\section{Carrier masses and relaxation times from phase and loss readings}

Phase and loss readings from a free-carrier phase shifter at 1310 nm are inverted here for the conductivity masses $m_e,m_h$, the relaxation times $\tau_e,\tau_h$ and the mobilities $\mu_e,\mu_h$ of electrons and holes. The device is a model: a plane wave fills a homogeneous semiconductor core with the assumed real background index $n=$ 3.5, and carriers act on the light through their Drude response alone. The symbol $e$ denotes the positive elementary charge and $m_0$ the free-electron mass.

\subsection{Forward model}

Fields vary as $e^{-i\omega t}$, so that a positive imaginary part of the permittivity means absorption. A carrier of species $j$ with charge $q_j=\pm e$, isotropic mass $m_j$ and energy-independent relaxation time $\tau_j$ obeys
\begin{equation}
m_j\frac{dv}{dt}+\frac{m_j v}{\tau_j}=q_jE
\quad\Rightarrow\quad
v=\frac{q_j\tau_j}{m_j(1-i\omega\tau_j)}\,E .
\end{equation}
The current density $\Delta N_j q_j v$ equals $-i\omega\varepsilon_0\Delta\varepsilon_jE$, which gives the change of relative permittivity
\begin{equation}
\Delta\varepsilon_j=\frac{\Delta N_j e^2}{\varepsilon_0 m_j}
\left[-\frac{\tau_j^2}{1+\omega^2\tau_j^2}
+\frac{i\,\tau_j}{\omega(1+\omega^2\tau_j^2)}\right].
\label{eq:drude}
\end{equation}
For $\omega\tau_j\gg1$ the leading terms of the bracket are $-1/\omega^2$ and $i/(\omega^3\tau_j)$. For $|\Delta\varepsilon|\ll n^2$ the complex index changes by $\Delta\varepsilon/(2n)$. Its real part is $\Delta n$, and its imaginary part $\kappa$ gives the power absorption coefficient $\Delta\alpha=2\omega\kappa/c$. With $\omega=2\pi c/\lambda$, where $\lambda$ is the vacuum wavelength, and $\mu_j=e\tau_j/m_j$,
\begin{align}
\Delta n&=-\frac{e^2\lambda^2}{8\pi^2c^2\varepsilon_0 n}
\left(\frac{\Delta N_e}{m_e}+\frac{\Delta N_h}{m_h}\right),
\label{eq:dn}\\
\Delta\alpha&=\frac{e^3\lambda^2}{4\pi^2c^3\varepsilon_0 n}
\left(\frac{\Delta N_e}{m_e^2\mu_e}+\frac{\Delta N_h}{m_h^2\mu_h}\right).
\label{eq:da}
\end{align}
The contributions of one species therefore satisfy
\begin{equation}
\frac{\Delta\alpha_j}{|\Delta n_j|}=\frac{2}{c\,\tau_j},
\label{eq:ratio}
\end{equation}
from which density, mass and background index have cancelled.

\subsection{Data}

Two states are compared with a carrier-free reference. State A has electrons alone, $\Delta N_e=N_A$, supplied by ionized donors. State B has injected pairs, $\Delta N_e=\Delta N_h=N_B$. Densities are uniform along the guide, and each species has the same mass and relaxation time in both states. The phase is read on a length $L_\phi=$ 500 $\mu$m and the loss on a length $L_\alpha=$ 10 mm. The recorded quantities are
\begin{equation}
\phi=-\frac{2\pi L_\phi}{\lambda}\Delta n,\qquad
A=\frac{10}{\ln 10}\,L_\alpha\Delta\alpha ,
\end{equation}
with $\phi$ in radians and $A$ in decibels. The following readings were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lccc}
\hline
State & density (cm$^{-3}$) & $\phi$ (rad) & $A$ (dB)\\
\hline
A, electrons & 10¹⁸ & 1.95 & 3.84\\
B, pairs & 8 × 10¹⁷ & 2.62 & 6.19\\
\hline
\end{tabular}
\end{center}

Each phase has the standard error $s_\phi=$ 0.01 rad and each loss $s_A=$ 0.03 dB, rounding included. These four errors are independent. Both densities share one calibration, whose relative standard error is $u=$ 0.03 and which is independent of the optical errors. The task is to find the masses, relaxation times and mobilities, with their standard errors.

\subsection{Inversion}

Both readings are linear in the densities. The contributions per unit density of each species are therefore
\begin{align}
P_e&=\frac{\phi_A}{N_A}, & P_h&=\frac{\phi_B}{N_B}-\frac{\phi_A}{N_A},
\label{eq:P}\\
Q_e&=\frac{A_A}{N_A}, & Q_h&=\frac{A_B}{N_B}-\frac{A_A}{N_A}.
\label{eq:Q}
\end{align}
Inserting Eq.~(\ref{eq:dn}) into the definition of $\phi$ gives the masses, and Eq.~(\ref{eq:ratio}) gives the relaxation times:
\begin{equation}
m_j=\frac{e^2\lambda L_\phi}{4\pi c^2\varepsilon_0 n}\,\frac{1}{P_j},
\qquad
\tau_j=\frac{10\,\lambda L_\alpha}{\pi c\,L_\phi\ln10}\,\frac{P_j}{Q_j},
\qquad
\mu_j=\frac{e\tau_j}{m_j}.
\label{eq:inv}
\end{equation}
Thus $m_j\propto1/P_j$ and $\mu_j\propto P_j^2/Q_j$. The assumed index enters the masses as $1/n$ and the mobilities as $n$, and it does not enter the relaxation times.

\subsection{Propagation of errors}

Let the true densities be $(1+\delta)$ times the nominal ones, where $\delta$ has mean zero and standard deviation $u$. All $P_j$ and $Q_j$ then carry the factor $1/(1+\delta)$. To first order, with $\delta P_j$ and $\delta Q_j$ denoting the effects of the optical errors,
\begin{align}
\frac{\delta m_j}{m_j}&=-\frac{\delta P_j}{P_j}+\delta,\\
\frac{\delta\tau_j}{\tau_j}&=\frac{\delta P_j}{P_j}-\frac{\delta Q_j}{Q_j},\\
\frac{\delta\mu_j}{\mu_j}&=2\frac{\delta P_j}{P_j}-\frac{\delta Q_j}{Q_j}-\delta .
\end{align}
The density calibration cancels from $\tau_j$. Let $p_j$ and $q_j$ be the relative standard errors of $P_j$ and $Q_j$ due to the readings. Equations~(\ref{eq:P}) and (\ref{eq:Q}) give
\begin{align}
p_e&=\frac{s_\phi}{\phi_A}, &
p_h&=\frac{s_\phi}{P_h}\sqrt{\frac1{N_A^2}+\frac1{N_B^2}},\\
q_e&=\frac{s_A}{A_A}, &
q_h&=\frac{s_A}{Q_h}\sqrt{\frac1{N_A^2}+\frac1{N_B^2}} .
\end{align}
Phase and loss errors are independent, so the relative variances are
\begin{equation}
\frac{\sigma_{m_j}^2}{m_j^2}=p_j^2+u^2,\quad
\frac{\sigma_{\tau_j}^2}{\tau_j^2}=p_j^2+q_j^2,\quad
\frac{\sigma_{\mu_j}^2}{\mu_j^2}=4p_j^2+q_j^2+u^2 .
\label{eq:var}
\end{equation}
The readings give $p_e=$ 0.0051, $p_h=$ 0.012, $q_e=$ 0.0078 and $q_h=$ 0.012. The hole values are the larger ones in both pairs.

\subsection{Inferred parameters}

Equations~(\ref{eq:inv}) and (\ref{eq:var}) yield the parameters of the model device:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & electrons & holes\\
\hline
$m_j/m_0$ & 0.270 $\pm$ 0.008 & 0.398 $\pm$ 0.013\\
$\tau_j$ (fs) & 61.4 $\pm$ 0.6 & 41.1 $\pm$ 0.7\\
$\mu_j$ (cm$^2$/(V\,s)) & 399 $\pm$ 13 & 182 $\pm$ 7\\
\hline
\end{tabular}
\end{center}

For both masses $u$ exceeds $p_j$, so the density calibration contributes more to the error than the phase readings do.

How much would a better density calibration sharpen the hole parameters? The figure shows their relative standard errors as functions of $u$, with the four readings and the optical errors $s_\phi=$ 0.01 rad and $s_A=$ 0.03 dB held fixed. Between the marked $u$ of the data and a perfect calibration, the error falls from 4.0 to 2.7 \% for the mobility and from 3.2 to 1.2 \% for the mass, while that of the relaxation time stays at 1.7 \%.

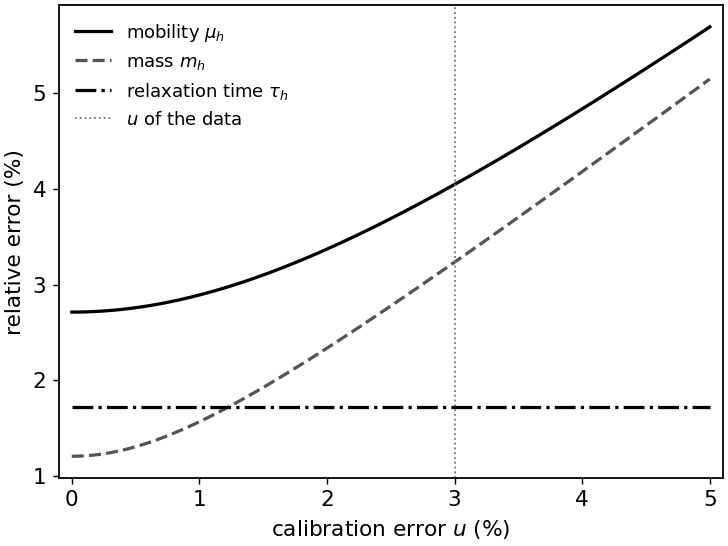

The electron and hole results are correlated even without the calibration error, because $\phi_A$ enters $P_e$ and $P_h$ with opposite signs. The covariance of $P_e$ and $P_h$ is $-s_\phi^2/N_A^2$, and their correlation coefficient is
\begin{equation}
\rho=-\frac{1}{\sqrt{1+N_A^2/N_B^2}},
\end{equation}
here −0.62. In the sum $P_e+P_h=\phi_B/N_B$ the reading $\phi_A$ cancels. The reduced mass $m_r=(1/m_e+1/m_h)^{-1}$ therefore has the optical relative error $s_\phi/\phi_B=$ 0.0038, smaller than $p_e$ and $p_h$.

The inferred times give $\omega\tau_e=$ 88.2 and $\omega\tau_h=$ 59.1, consistent with the premise $\omega\tau_j\gg1$. Both expansions can be checked together by inserting the inferred parameters into the unexpanded Eq.~(\ref{eq:drude}) and taking the complex square root of $n^2+\Delta\varepsilon$. The resulting phases and losses differ from the four readings by less than the standard errors $s_\phi$ and $s_A$.

Four readings fix four independent parameters and leave no residual to test the model. A third state with holes alone, at the nominal density $N_A$ on the same calibration, supplies one. Its predicted phase is
\begin{equation}
\phi_C=\frac{N_A}{N_B}\phi_B-\phi_A,
\qquad
\sigma_{\phi_C}=s_\phi\sqrt{1+\frac{N_A^2}{N_B^2}},
\end{equation}
which amounts to 1.32 $\pm$ 0.016 rad. The common density calibration cancels from this prediction. With an independent reading error $s_\phi$ in the third state, the difference between reading and prediction has the variance $\sigma_{\phi_C}^2+s_\phi^2$, hence the standard error 0.019 rad. A difference well beyond this error would contradict the additivity of the two carrier contributions, the shared masses or another premise of the phase model.